# Fast-electron escape and the minimum pressure of a hollow cathode

A cavity of volume $\Omega$ has an opening of area $A_o$, and the rest of its inner wall is the cathode. Its fast electrons sustain the discharge at the voltage

$$V=-\,lS\,\ln\!\left[1-\frac{W}{b\gamma\,lS}\right],\qquad l=\frac{4\Omega}{A_o}.$$

**Conventions.** $V>0$ is the potential of the plasma relative to the cathode. It drops across a collisionless sheath of negligible width, and the interior is field-free. $S$ is the energy a fast electron loses per unit path, divided by $e$; it is constant until the energy is spent. $W$ is the energy spent per electron–ion pair, divided by $e$; it includes excitation and the pairs made by secondary electrons. Both therefore carry volts. A fraction $b$ of the ions, all singly charged, returns to the cathode, and each returning ion releases $\gamma$ electrons on average.

## Comment 1. The escape length contains no speed

**Problem.** Electrons emitted together stay uniformly and isotropically distributed in the cavity while they slow down. Find the fraction still inside after a path $s$.

**Solution.** An electron enters the interior with energy $eV$. Once it has lost any energy, it can no longer climb the sheath back to the cathode, so it can leave through the opening alone.

For density $n$ and speed $v$, the isotropic flux onto the opening is

$$nv\int_0^{\pi/2}\cos\theta\,\frac{2\pi\sin\theta\,d\theta}{4\pi}=\frac{nv}{4}.$$

Because $S$ is constant, all electrons of the group have the same speed $v(s)$ after the same path. With $N$ of them left, $n=N/\Omega$ and

$$-\frac{dN}{dt}=\frac{N}{\Omega}\,\frac{v(s)}{4}\,A_o .$$

Dividing by $ds/dt=v(s)$ removes the speed:

$$\frac{dN}{ds}=-\frac{N}{l},\qquad \frac{N(s)}{N(0)}=e^{-s/l},\qquad l=\frac{4\Omega}{A_o}.$$

The mean of this distribution, continued to infinite path, is $l$. Slowing down changes the time of escape but not the path to escape.

## Comment 2. The energy left in the gas

**Problem.** Find the mean energy, divided by $e$, that an emitted electron deposits in the cavity.

**Solution.** An electron that stays inside stops after the path $V/S$. On each element $ds$ before that, the surviving fraction deposits $S\,ds$. The mean deposit is

$$U=\int_0^{V/S}S\,e^{-s/l}\,ds=lS\left(1-e^{-V/(lS)}\right).$$

Counting by fate gives the same value. Electrons that escape at $s<V/S$ deposit $Ss$, and the others deposit $V$:

$$\int_0^{V/S}Ss\,\frac{e^{-s/l}}{l}\,ds+V e^{-V/(lS)}=lS\left(1-e^{-V/(lS)}\right).$$

The second count shows that an escaping electron still contributes the ionisation it made on its way out.

## Comment 3. The balance behind the logarithm

**Problem.** Derive the sustaining voltage.

**Solution.** One emitted electron makes $U/W$ pairs. Of the ions, $bU/W$ return, and they release

$$G=\frac{b\gamma U}{W}$$

new electrons. A steady nonzero emission without any other source requires $G=1$, hence $U=V_0$ with

$$V_0=\frac{W}{b\gamma}.$$

Each emitted electron must deposit $V_0$ on average, whatever the pressure. Inserting $U$ from Comment 2 gives

$$1-e^{-V/(lS)}=\frac{V_0}{lS}
\quad\Longrightarrow\quad
V=-\,lS\,\ln\!\left(1-\frac{V_0}{lS}\right).$$

## Comment 4. Why more voltage does not help

**Problem.** Show that no finite voltage sustains the discharge when $lS\le V_0$.

**Solution.** The electron gain as a function of voltage is

$$G(V)=\frac{lS}{V_0}\left(1-e^{-V/(lS)}\right).$$

It rises with $V$ and tends to $lS/V_0$, but stays below this limit at every finite $V$. The condition $G=1$ therefore has a finite solution if and only if $lS>V_0$.

The reason lies in the path: a higher voltage lengthens the stopping path $V/S$, while the mean path available before escape remains $l$. The deposit cannot exceed $lS$. At $lS=V_0$ the required voltage is infinite, so the threshold itself is excluded.

## Comment 5. From energy loss to pressure

**Problem.** The gas is ideal, at temperature $T$. Fast electrons have a constant inelastic cross-section $\sigma$ and lose $e\varepsilon$ per inelastic collision on average. Find the minimum pressure and the course of $V$ above it.

**Solution.** With gas density $p/(k_BT)$,

$$S=\frac{p\,\sigma\varepsilon}{k_BT}.$$

Setting $lS=V_0$ gives

$$p_{\min}=\frac{k_BT}{l\sigma\varepsilon}\,\frac{W}{b\gamma}.$$

The proportionality $S\propto p$ holds at fixed $T$. The threshold is one of gas density, so $p_{\min}$ grows in proportion to $T$ when the other parameters are fixed.

Let $x=lS/V_0=p/p_{\min}$. Then

$$\frac{V}{V_0}=-x\ln\!\left(1-\frac1x\right),\qquad x>1,$$

with derivative

$$\frac{d}{dx}\frac{V}{V_0}=\ln\!\left(1+\frac1{x-1}\right)-\frac1{x-1}<0,$$

because $\ln(1+u)<u$ for $u>0$. The voltage falls from infinity at the threshold towards $V_0$ at high pressure, where $V/V_0=1+1/(2x)+\dots$

Giving every electron the same path $l$ would replace $U$ by the smaller of $V$ and $lS$. That yields the same threshold but $V=V_0$ everywhere above it. The rise of $V$ towards the threshold comes from the spread of escape paths.

The fraction of electrons that escape before stopping is

$$1-e^{-V/(lS)}=\frac1x=\frac{p_{\min}}{p}.$$

Since the deposit is $V_0$, the energy carried out per emitted electron is $e(V-V_0)$.

## Comment 6. What "no solution" means for a wall that emits by itself

**Problem.** The wall also emits a current $I_0$ that does not depend on ions. Find the total emission $I$ below the threshold.

**Solution.** Electrons from both sources cross the same sheath and have the same gain, so

$$I=I_0+GI\quad\Longrightarrow\quad I=\frac{I_0}{1-G}=I_0\,(1+G+G^2+\dots),\qquad G<1.$$

By Comment 4, $G<p/p_{\min}$. For $p<p_{\min}$ this bounds the emission at every voltage:

$$I<\frac{I_0}{1-p/p_{\min}}.$$

A steady state below $p_{\min}$ thus depends on $I_0$ and vanishes with it. The minimum pressure is the limit of self-sustained operation.

## Comment 7. Argon in a molybdenum microcavity

**Problem.** A cylindrical molybdenum cavity of diameter $D=$ 200 µm holds argon at 100 Torr. The model takes these assumed parameters:

| Assumed parameter | Value |
|---|---|
| cavity depth $h$ | 200 µm |
| diameter $d$ of the round opening in one end face | 150 µm |
| temperature $T$ of gas and wall | 600 K |
| inelastic cross-section $\sigma$ | 3 Å² |
| mean loss per inelastic collision $\varepsilon$ | 25 V |
| pair cost $W$ | 30 V |
| ion return fraction $b$ | 0.8 |
| electron yield $\gamma$ | 0.1 |

Find the minimum pressure, the sustaining voltage at 100 Torr and at 25 Torr, and the bound of Comment 6 at $p_{\min}/2$ for thermionic emission.

**Solution.** The geometry gives

$$l=\frac{4(\pi D^2h/4)}{\pi d^2/4}=4h\,\frac{D^2}{d^2}.$$

For a fully open end, $d=D$, the diameter would cancel and leave $l=4h$. Here the narrower opening keeps it in the result.

| Quantity | Value |
|---|---|
| escape length $l$ | 1420 µm |
| energy loss $S$ at 100 Torr | 1.21 V/µm |
| $lS$ at 100 Torr | 1720 V |
| required deposit $V_0=W/(b\gamma)$ | 375 V |
| minimum pressure $p_{\min}$ | 21.8 Torr |
| sustaining voltage at 100 Torr | 423 V |
| sustaining voltage at 25 Torr | 888 V |

At 100 Torr, $x=$ 4.58. A fraction 0.218 of the fast electrons escapes before stopping, and the mean energy carried out per emitted electron is 48.1 eV. At 25 Torr the escaping fraction is 0.874, and the voltage rises so that the remaining deposit is still $V_0$.

The gain curves for 100 Torr and 25 Torr cross $G=1$ at 423 V and 888 V, whereas the curve for 15 Torr, below $p_{\min}$, levels off beneath that line. Plotted is $G(V)$ from Comment 4 at these three pressures, with the cavity dimensions and all assumed parameters of the table held fixed.

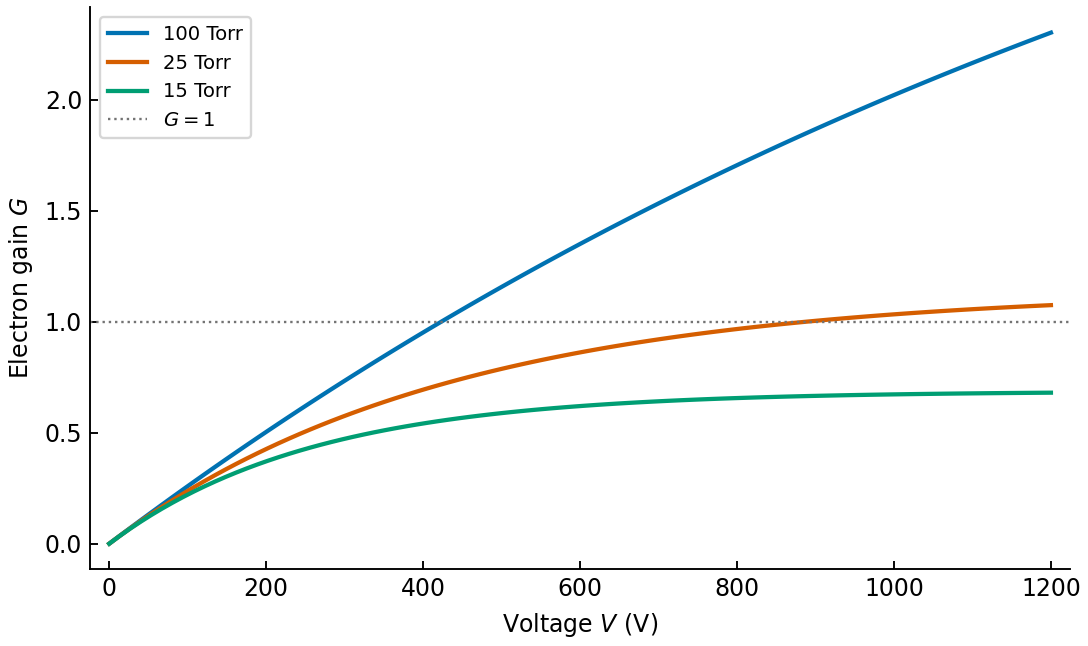

For the thermionic source, take the Richardson law for free electrons, with full transmission at the surface and no lowering of the work function $\phi$ by the field:

$$I_0=A_w\,\frac{4\pi e m_e k_B^2T^2}{h_P^3}\,e^{-\phi/(k_BT)},\qquad
A_w=\pi Dh+\frac{\pi D^2}{2}-\frac{\pi d^2}{4}.$$

Here $h_P$ is the Planck constant and $A_w$ the emitting wall area. For polycrystalline molybdenum, $\phi=$ 4.39 eV (compiled value, Tran 2019), used as a constant. The result is $I_0/e=$ 6.16 × 10⁻¹⁴ electrons per second.

At $p_{\min}/2$ the bound is $I<2I_0$. Any steady state of the model there would emit fewer than 1.23 × 10⁻¹³ electrons per second, at any voltage. These pressures, voltages and rates belong to the model with its assumed parameters.